## Elastic isotropy in the misfit threshold for partial dislocations

A tensile Ge film of thickness $h$ grows coherently on a thick, relaxed InGaAs(001) layer. With lattice parameters $a_f$ of the relaxed film and $a_s$ of the substrate layer, the misfit is $f=(a_s-a_f)/a_f$, so that $f>0$ means tension and the coherent in-plane strain equals $f$. A leading partial dislocation glides from the surface to the interface on a plane inclined by $\phi$ to the surface. Behind it lies a stacking fault of energy $\gamma$ per area. The component of its Burgers vector that lies in the surface plane and is perpendicular to the line has magnitude $b_e$, and its sign is the one that relieves the misfit. For an elastically isotropic film with shear modulus $\mu$ and Poisson ratio $\nu$, such a partial can relax a thick film if

$$|f|>f_{\rm iso}=\frac{\gamma(1-\nu)}{2\mu(1+\nu)\,b_e\sin\phi}.$$

The assumption examined here is the isotropy of the film. The other premises stay in place: linear elasticity, a first isolated dislocation, and a fault energy independent of strain and thickness.

### Where isotropy enters

Let $\sigma$ be the magnitude of the equal-biaxial film stress. The surface is free of traction, so the stress does work $\sigma b_e\sin\phi$ per area of slipped plane. The slipped area per length of dislocation is $h/\sin\phi$, which makes the work per length $\sigma b_e h$. The fault costs $\gamma h/\sin\phi$ per length.

The dislocation also has a line energy. Its strain falls as $1/r$ near the line, so its energy density falls as $1/r^2$, and integration over the cross-section gives a logarithm. Apart from the core cutoff $r_0$, the thickness is the one length in the problem of a film on a half-space. The line energy, with the constant energy of the surface step included, is therefore $A\ln(h/r_0)+B$, where $A>0$ and $B$ do not depend on $h$. This scaling holds for isotropic and anisotropic solids alike.

The critical thickness $h_c$ follows from equating gain and cost:

$$D\,h_c=A\ln\frac{h_c}{r_0}+B,\qquad D=\sigma b_e-\frac{\gamma}{\sin\phi}.$$

Consider thicknesses at which the line energy exceeds $A$. There the ratio of line energy to $h$ decreases with $h$ and tends to zero. Hence $h_c\to\infty$ as $D\to0^+$, and for $D\le0$ there is no solution. The threshold is $D=0$, or

$$\sigma=\frac{\gamma}{b_e\sin\phi}.$$

Up to this point isotropy has not been used. It enters when stress is converted into misfit by $\sigma=M|f|$ with the isotropic biaxial modulus $M_{\rm iso}=2\mu(1+\nu)/(1-\nu)$. The constants $A$ and $B$ also change with anisotropy, but they do not appear in the threshold.

### The cubic film

For a cubic film with a (001) surface, zero normal stress requires $C_{11}\varepsilon_{zz}+2C_{12}f=0$. Inserting this $\varepsilon_{zz}$ into the in-plane stress gives

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

With the bulk modulus $\kappa=(C_{11}+2C_{12})/3$ and the shear modulus $C'=(C_{11}-C_{12})/2$, this becomes

$$M_{001}=\frac{18\kappa C'}{3\kappa+4C'}.$$

The isotropic modulus has the same form with $\mu$ in place of $C'$:

$$M_{\rm iso}=\frac{18\kappa\mu}{3\kappa+4\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$

The error of the isotropic formula thus depends on the $\mu$ inserted. The reference here is the Voigt average, which keeps $\kappa$ and the longitudinal stiffness averaged over all directions $\mathbf n$. That stiffness is

$$C_L(\mathbf n)=C_{11}\sum_i n_i^4+(2C_{12}+4C_{44})\sum_{i<j}n_i^2n_j^2.$$

Since $\langle n_i^4\rangle=1/5$ and $\langle n_i^2n_j^2\rangle=1/15$ for $i\ne j$, setting $\langle C_L\rangle=\kappa+4\mu/3$ yields

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

This average contains $C_{44}$, whereas the stress in the (001) film does not.

### The first correction

Measure the anisotropy by

$$s=1-\frac{C'}{\mu}=\frac{3(C_{44}-C')}{5\mu},$$

which vanishes for an isotropic solid. The cubic threshold is $f_{001}=\gamma/(M_{001}b_e\sin\phi)$. Because $1/M_{\rm iso}=1/(6\mu)+2/(9\kappa)$, and $1/M_{001}$ has $C'=\mu(1-s)$ in place of $\mu$, the ratio of thresholds is

$$\frac{f_{001}}{f_{\rm iso}}=\frac{M_{\rm iso}}{M_{001}}=1+w\,\frac{s}{1-s},\qquad w=\frac{3\kappa}{3\kappa+4\mu}=\frac{1+\nu}{3(1-\nu)}.$$

Expansion in $s$ at fixed $\kappa$ and $\mu$ gives the first correction:

$$f_{001}=f_{\rm iso}\left[1+\frac{1+\nu}{3(1-\nu)}\,s+O(s^2)\right].$$

For $C_{44}>C'>0$ one has $0<s<1$. The correction then raises the threshold, and the remainder of the series, $ws^2/(1-s)$, raises it further.

### Size for tensile Ge

The compiled values for Ge are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander, 2015). They give $\kappa=$ 75 GPa, $C'=$ 40.5 GPa, $\mu=$ 56.4 GPa and $\nu=$ 0.199. The anisotropy measure is $s=$ 0.282 and the weight is $w=$ 0.499. The first correction therefore raises the threshold by 14.1 %, and the full cubic expression raises it by 19.6 %. Fault energy, Burgers vector and plane angle cancel from these relative shifts.

Absolute thresholds need a model of the fault and the slip geometry. Assume $\gamma=$ 0.06 J m$^{-2}$ and $a_f=$ 0.57 nm, and take the leading partial to be the 90° partial on a {111} plane. Its Burgers vector has length $a_f/\sqrt6$ and is perpendicular to the line. With $\cos\phi=1/\sqrt3$ and $\sin\phi=\sqrt{2/3}$,

$$b_e=\frac{a_f}{\sqrt6}\cos\phi=\frac{a_f}{3\sqrt2},$$

which equals 0.134 nm. The model thresholds are:

| Treatment of the film | Biaxial modulus (GPa) | Threshold misfit (%) |
|---|---:|---:|
| Isotropic, Voigt average | 169 | 0.324 |
| First correction in $s$ | – | 0.369 |
| Cubic (001) | 141 | 0.387 |

A film with a misfit of 0.36 % shows the consequence. In the isotropic treatment $D=$ 0.00824 J m$^{-2}$. This is positive, so the gain $Dh$ outgrows the logarithm and the partial relaxes the film at sufficient thickness. In the cubic treatment $D=$ −0.00515 J m$^{-2}$. This is negative, so the cost of the fault exceeds the work of the film stress at every thickness, and a thick film gains nothing from the faulted partial. The first correction alone already places the threshold above this misfit.

The cubic threshold and its first correction leave the isotropic value with the same slope, then separate as $s$ grows, with the cubic curve on top. Both are plotted against $s$ at fixed $\kappa=$ 75 GPa and $\mu=$ 56.4 GPa, with $\gamma=$ 0.06 J m$^{-2}$, $b_e=$ 0.134 nm and the same plane angle as above. At the $s$ of Ge both curves lie above the film misfit of 0.36 %, while the isotropic threshold lies below it.

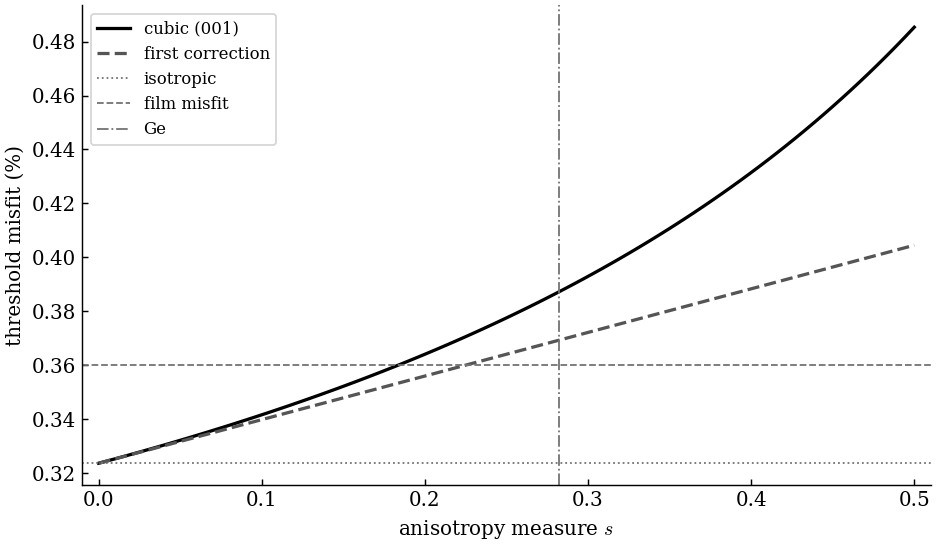

The isotropic formula can be kept if its constants are chosen for the (001) film. Setting $\mu=C'$ at the same $\kappa$ gives

$$\mu_{001}=\frac{C_{11}-C_{12}}{2},\qquad \nu_{001}=\frac{C_{12}}{C_{11}+C_{12}},$$

and with this pair $2\mu_{001}(1+\nu_{001})/(1-\nu_{001})=M_{001}$. For Ge the pair is 40.5 GPa and 0.271. The threshold then includes the cubic anisotropy to all orders in $s$.